Blindness of three-point bow to saddle shape

Bow compares the centre of a wafer with a plane through three rim points. Warp compares the whole wafer with a best-fit plane. For a bowl-shaped median surface B(r/R)² the two quantities have the same magnitude, |B|. For a saddle C(r/R)² cos 2θ the bow is zero at every orientation of the three points, while the warp is 2|C|. This page derives both statements, treats a mixture of the two shapes, and ends with a numerical case.

1. Premises and conventions

The wafer is a disc of radius R. Its median surface, midway between the front and back faces, has height z(r, θ) above a fixed horizontal plane. All heights and deviations are taken along the z axis. We use the scaled coordinates

  ρ = r/R,  X = ρ cos θ,  Y = ρ sin θ,  0 ≤ ρ ≤ 1.

A reference plane is written

  p = a + bX + cY,

where a, b and c are lengths. Its height at the wafer centre is a.

Bow. The three reference points lie on the rim, one third of a turn apart, at

  θₖ = θ₀ + 2πk/3,  k = 0, 1, 2.

The angle θ₀ is arbitrary and describes how the wafer is turned relative to the three points. With p₃ the plane through the median surface at these points,

  bow = z(centre) − p₃(centre).

Bow is positive when the centre lies above the plane.

Warp. The reference plane p is the least-squares plane of the median surface over the full disc, with equal weight per unit area. With the deviation D = z − p,

  warp = max D − min D,

where both extremes are taken over the full disc, rim included.

Shapes. The bowl is z = Bρ². The saddle is z = Cρ² cos 2θ = C(X² − Y²). B and C may have either sign. The angle θ is measured from an axis of the saddle, so every relative orientation of saddle and reference points is covered by letting θ₀ vary.

2. The three-point plane at the centre

Define the sum

  Sₘ = Σₖ exp(imθₖ) = exp(imθ₀)(1 + ωᵐ + ω²ᵐ),  ω = exp(2πi/3).

If m is not a multiple of 3, then ωᵐ ≠ 1, and the geometric sum gives

  1 + ωᵐ + ω²ᵐ = (ω³ᵐ − 1)/(ωᵐ − 1) = 0,

because ω³ = 1. If m is a multiple of 3, each term in the bracket is 1 and Sₘ = 3 exp(imθ₀).

Let z₀, z₁, z₂ be the heights of the median surface at the three rim points. The three points are not in line, so one plane passes through them, and it satisfies

  zₖ = a + b cos θₖ + c sin θₖ.

Add the three equations. The sums of cos θₖ and sin θₖ are the real and imaginary parts of S₁, which is zero. Therefore

  a = (z₀ + z₁ + z₂)/3,

and

  bow = z(centre) − (z₀ + z₁ + z₂)/3.  (1)

The bow is the centre height minus the mean of three rim heights. A tilt of the wafer adds b′X + c′Y to z. This changes neither the centre height nor the mean of the three rim heights, so it leaves the bow unchanged.

3. Bow of the bowl and of the saddle

Bowl. The centre height is 0 and each rim height is B. Equation (1) gives

  bow = −B,  |bow| = |B|.  (2)

The sign follows from the convention: for B > 0 the rim is high and the centre lies below the plane.

Saddle. The centre height is again 0. The rim heights are C cos 2θₖ, and their sum is C times the real part of S₂. Since 2 is not a multiple of 3, S₂ = 0, and

  bow = 0 for every θ₀.  (3)

The three heights are in general not zero individually. It is their mean that vanishes.

4. Where the saddle goes: it is read as tilt

The full three-point plane shows what happens to the saddle heights. From the definition of θₖ,

  3θₖ = 3θ₀ + 2πk.

Hence

  cos 2θₖ = cos(3θₖ − θₖ) = cos(3θ₀ − θₖ) = cos(θₖ − 3θ₀).

At the three points the saddle has the same heights as the tilted plane

  p₃ = Cρ cos(θ − 3θ₀) = C(X cos 3θ₀ + Y sin 3θ₀).  (4)

Three points determine one plane, so this is the reference plane. It passes through the wafer centre, where the saddle also has height zero. Three equally spaced samples around the rim cannot tell a two-fold variation from a one-fold variation, and a one-fold variation is a tilt. Turning the wafer changes the direction of this tilt but not its height at the centre.

5. The least-squares plane

Write ⟨f⟩ for the area average over the disc:

  ⟨f⟩ = (1/π) ∫₀^2π dθ ∫₀¹ f ρ dρ.

The angular integrals give ⟨X⟩ = ⟨Y⟩ = ⟨XY⟩ = 0. Also

  ⟨X²⟩ = (1/π) · ∫₀^2π cos²θ dθ · ∫₀¹ ρ³ dρ = (1/π) · π · 1/4 = 1/4,

and ⟨Y²⟩ has the same value. The mean-square deviation from a plane is therefore

  Q = ⟨(z − a − bX − cY)²⟩
   = ⟨z²⟩ − 2a⟨z⟩ − 2b⟨zX⟩ − 2c⟨zY⟩ + a² + (b² + c²)/4.

Completing the three squares gives

  Q = (a − ⟨z⟩)² + (b − 4⟨zX⟩)²/4 + (c − 4⟨zY⟩)²/4
   + ⟨z²⟩ − ⟨z⟩² − 4⟨zX⟩² − 4⟨zY⟩².

The last four terms do not depend on the plane. The minimum is reached when each of the three squares is zero:

  a = ⟨z⟩,  b = 4⟨zX⟩,  c = 4⟨zY⟩.  (5)

These coefficients are linear in z, so the best plane of a sum of shapes is the sum of their best planes.

Bowl. The average height is

  ⟨Bρ²⟩ = (B/π) · 2π · ∫₀¹ ρ³ dρ = B/2.

The averages with X and Y vanish on integration over θ. The best plane is p = B/2.

Saddle. The average height contains ∫ cos 2θ dθ over a full turn, which is zero. The other two averages contain

  cos 2θ cos θ = (cos θ + cos 3θ)/2,
  cos 2θ sin θ = (sin 3θ − sin θ)/2,

which also integrate to zero over a full turn. The best plane is p = 0.

6. Warp of the bowl and of the saddle

Bowl. The deviation is D = B(ρ² − 1/2). Since ρ² runs from 0 to 1, D runs between −B/2 at the centre and B/2 at the rim. Thus

  warp = |B|.  (6)

Saddle. The deviation is D = Cρ² cos 2θ. The factor ρ² cos 2θ lies between −1 and 1. It reaches 1 on the rim at θ = 0 and −1 on the rim at θ = π/2. Thus

  warp = 2|C|.  (7)

Equations (2), (3), (6) and (7) are the stated result.

The same warp values follow if "best plane" is taken to mean the plane that makes max D − min D smallest. To see this, take B > 0 and C > 0; negative values follow by reversing the signs of the surface and the plane together.

For the bowl and any plane, the deviations at X = ±1, Y = 0 are B − a ∓ b. The larger of the two is at least B − a. The deviation at the centre is −a. The range is therefore at least B, and (6) reaches this bound.

For the saddle, the deviations at X = ±1, Y = 0 are C − a ∓ b, and the larger is at least C − a. The deviations at X = 0, Y = ±1 are −C − a ∓ c, and the smaller is at most −C − a. The range is at least 2C, and (7) reaches this bound.

7. Why the reference plane must be stated with the warp

Suppose the deviations of the saddle were taken from the three-point plane (4) instead. Choose θ₀ = 0, so that one reference point lies on the X axis. The deviation is

  D = C(X² − Y² − X).

Its one stationary point is at X = 1/2, Y = 0. There the second derivatives of D/C are 2 along X and −2 along Y, so the point is neither a maximum nor a minimum. Both extremes lie on the rim, where Y² = 1 − X² and

  D/C = 2X² − X − 1,  −1 ≤ X ≤ 1.

This parabola has its minimum, −9/8, at X = 1/4. Its maximum is at an end of the interval: the value is 2 at X = −1 and 0 at X = 1. The range is

  (2 + 9/8)|C| = 25|C|/8.

This differs from 2|C|. The spurious tilt in (4) leaves the bow at zero but enters a range measured from the three-point plane.

8. Bowl and saddle together

Let the median surface be

  z = Bρ² + Cρ² cos 2θ,

with any constant height and tilt already removed. Equation (1) is linear in the heights, so

  bow = −B,  (8)

whatever the value of C. By the linearity of (5), the best plane is p = B/2. Subtracting a constant does not change a range, so the warp is the range of ρ²(B + C cos 2θ). The bracket runs from B − |C| to B + |C|, and ρ² runs from 0 to 1. Hence

  warp = max(0, B + |C|) − min(0, B − |C|).

There are three cases.

• |B| ≤ |C|: the first term is B + |C| and the second is B − |C|, so warp = 2|C|.
• B > |C|: the second term is 0, so warp = B + |C|.
• B < −|C|: the first term is 0, so warp = |C| − B = |B| + |C|.

All three are contained in

  warp = |C| + max(|B|, |C|).  (9)

Equation (9) joins the three cases into one expression for the warp, which is plotted here together with the magnitude of the bow from (8), both in units of |C|, against |B|/|C|. At the left edge, the pure saddle, the bow is zero while the warp is 2|C|. The warp keeps this value until |B| = |C| and then rises parallel to the bow, always |C| above it.

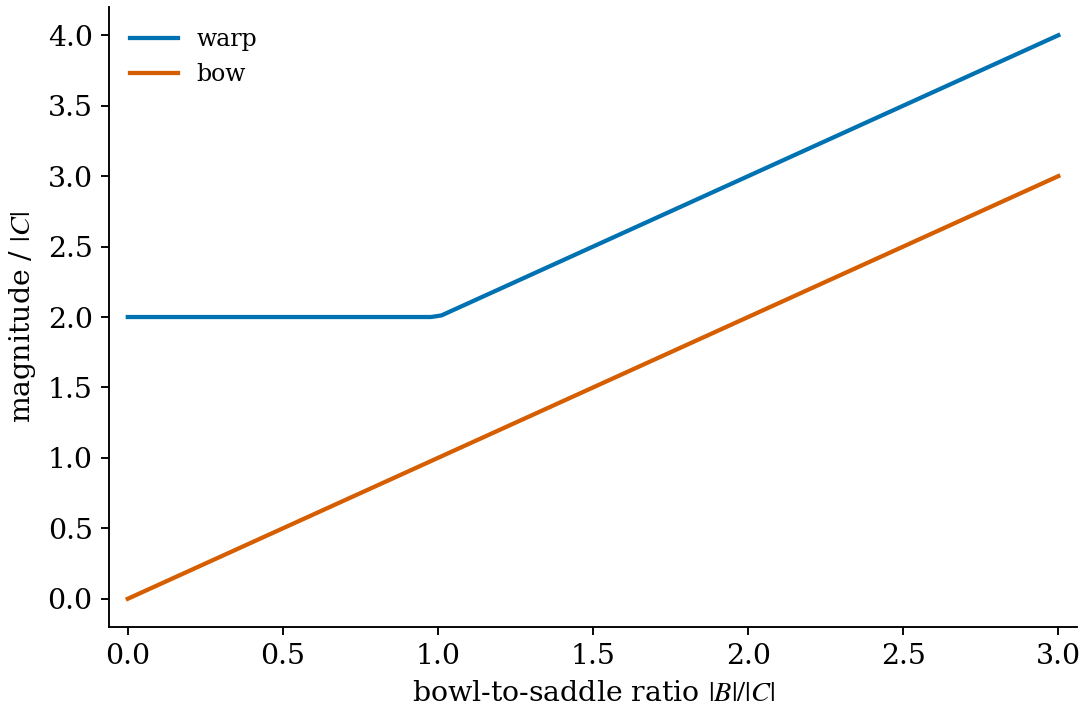

For a surface of this form, bow and warp together give the size of the saddle:

• if warp ≥ 2|bow|, then |C| = warp/2;
• if warp < 2|bow|, then |C| = warp − |bow|.

The curvatures at the centre give the geometric meaning. Along the x and y axes the second derivatives of z are

  κ₁ = 2(B + C)/R²,  κ₂ = 2(B − C)/R².

The slope at the centre is zero, so these are the two principal curvatures there. Solving for B and C,

  bow = −B = −R²(κ₁ + κ₂)/4,  C = R²(κ₁ − κ₂)/4.

For these shapes, three-point bow measures the sum of the two curvatures. In a pure saddle they are equal and opposite, and the sum is zero.

9. Numerical illustration: a gallium arsenide wafer

Take a gallium arsenide wafer of diameter 100 mm, so R = 50 mm. Its median surface is a pure saddle with amplitude C = 5 µm: the rim rises by this amount on one axis and falls by the same amount on the perpendicular axis. The formulas contain C and R but no property of the material.

Let the first reference point lie 20° from the rising axis. The heights C cos 2θₖ are then:

  Point at 20°: 3.830 µm
  Point at 140°: 0.868 µm
  Point at 260°: -4.698 µm

Their mean is zero, as (3) requires, and the centre height is zero. The bow is 0 µm. The three-point plane is nevertheless tilted: by (4) it rises by 5 µm from centre to rim in the direction 60°.

The deviations from the least-squares plane run from −5 µm to +5 µm, so (7) gives

  warp = 2|C| = 10 µm.

The principal radii of curvature at the centre have magnitude R²/(2|C|) = 250 m, with opposite signs along the two axes. A bowl with the same warp would have |B| = 10 µm and, by (2), a bow of magnitude 10 µm. The saddle has the same warp and zero bow.